Site number and CO₂ adsorption constant from two gelation thresholds

Data. Two model hafnium-oxo films are exposed to different doses and baked under carbon dioxide at 450 K. For each I have the activated fraction a of the cluster sites and the CO₂ partial pressure above which no gel forms. The values are made for this exercise and rounded like readings:

Film 1: a₁ = 0.150, P₁ = 0.32 MPa
Film 2: a₂ = 0.300, P₂ = 1.16 MPa

I take the four errors as independent, with standard deviations σₐ = 0.003 in each fraction and σₚ = 0.01 MPa in each pressure. I want the number f of sites per cluster, the adsorption constant K, and the threshold at a = 0.22.

Model. Both films share f ≥ 3 and K. Sites are activated and capped independently, and unactivated sites are inert. At pressure P, the Langmuir balance KP(1 − θ) = θ gives the capped fraction θ = KP/(1 + KP) of the activated sites. The caps then stay fixed while all remaining activated sites condense in random pairs, in an infinite network without finite loops. A site is therefore bonded with probability

p = a(1 − θ) = a/(1 + KP).

A cluster reached along one bond offers on average p(f − 1) further bonds. By the extinction theorem for branching processes, an infinite cluster exists when this mean exceeds 1 and is absent otherwise. For a(f − 1) > 1, gelation is thus impossible above

P_c = [a(f − 1) − 1]/K.

Inversion. I treat f as continuous. Each film gives 1 + KPᵢ = aᵢ(f − 1). With Δ = a₁P₂ − a₂P₁ = 0.0780 MPa, the solution is

K = (a₂ − a₁)/Δ,
f = 1 + (P₂ − P₁)/Δ.

Errors. To first order in the errors, each film's equation becomes

Pᵢ δK − aᵢ δf = −Keᵢ, with eᵢ = δPᵢ − (f − 1)δaᵢ/K.

The two eᵢ are independent and share the standard deviation

σ = √[σₚ² + (f − 1)²σₐ²/K²] = 0.020 MPa.

Solving the pair gives

δK = K(a₂e₁ − a₁e₂)/Δ,
δf = K(P₂e₁ − P₁e₂)/Δ.

Averaging the squares and the product, I obtain the standard deviations and the correlation coefficient:

σ_K = Kσ√(a₁² + a₂²)/Δ,
σ_f = Kσ√(P₁² + P₂²)/Δ,
ρ = (a₁P₁ + a₂P₂)/√[(a₁² + a₂²)(P₁² + P₂²)].

The model's parameters are

K = (1.92 ± 0.16) MPa⁻¹,
f = 11.8 ± 0.6,

with ρ = 0.98. The nearest integer is 12, but 11 also lies within two standard deviations.

Consequences. The capped fraction needed to block gelation, θ_c = 1 − 1/[a(f − 1)], does not contain K. It is 0.38 for film 1 and 0.69 for film 2. The inferred K is small enough that one atmosphere of CO₂ caps a fraction of 0.16, below both requirements, so both films gel at that pressure.

Since P_c is linear in a, the prediction is P_c = (1 − w)P₁ + wP₂, with w = (a − a₁)/(a₂ − a₁). At a prescribed a its error is (1 − w)e₁ + we₂, with standard deviation σ√[(1 − w)² + w²]. For a = 0.22 I find

P_c = (0.712 ± 0.014) MPa.

Its relative uncertainty, 1.9 %, is smaller than the 8.4 % of K. The errors in f and K are positively correlated and shift P_c in opposite directions, so they partly cancel.

The threshold pressure P_c is plotted against the activated fraction a for the inferred f = 11.8 and K = 1.92 MPa⁻¹; a film gels below this line through the two readings and does not gel above it. The outer curves lie two standard deviations to either side. They are closest midway between the films, near the marked a = 0.22, and spread apart where the line is extrapolated.

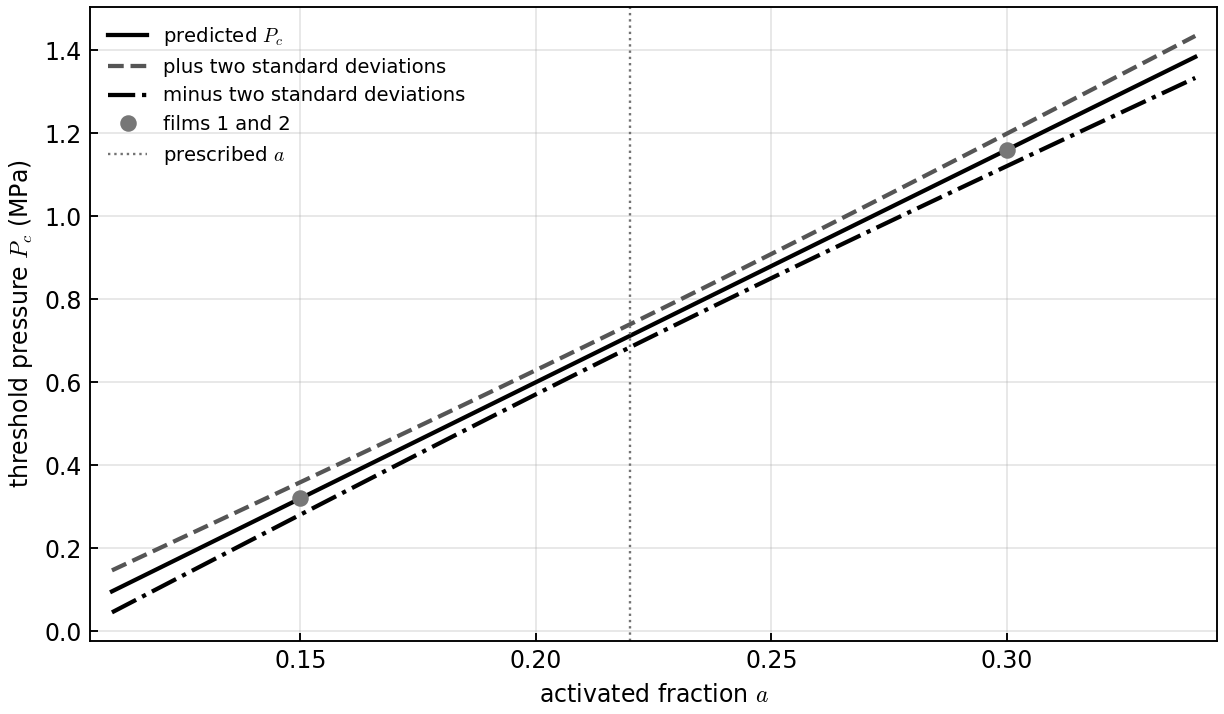

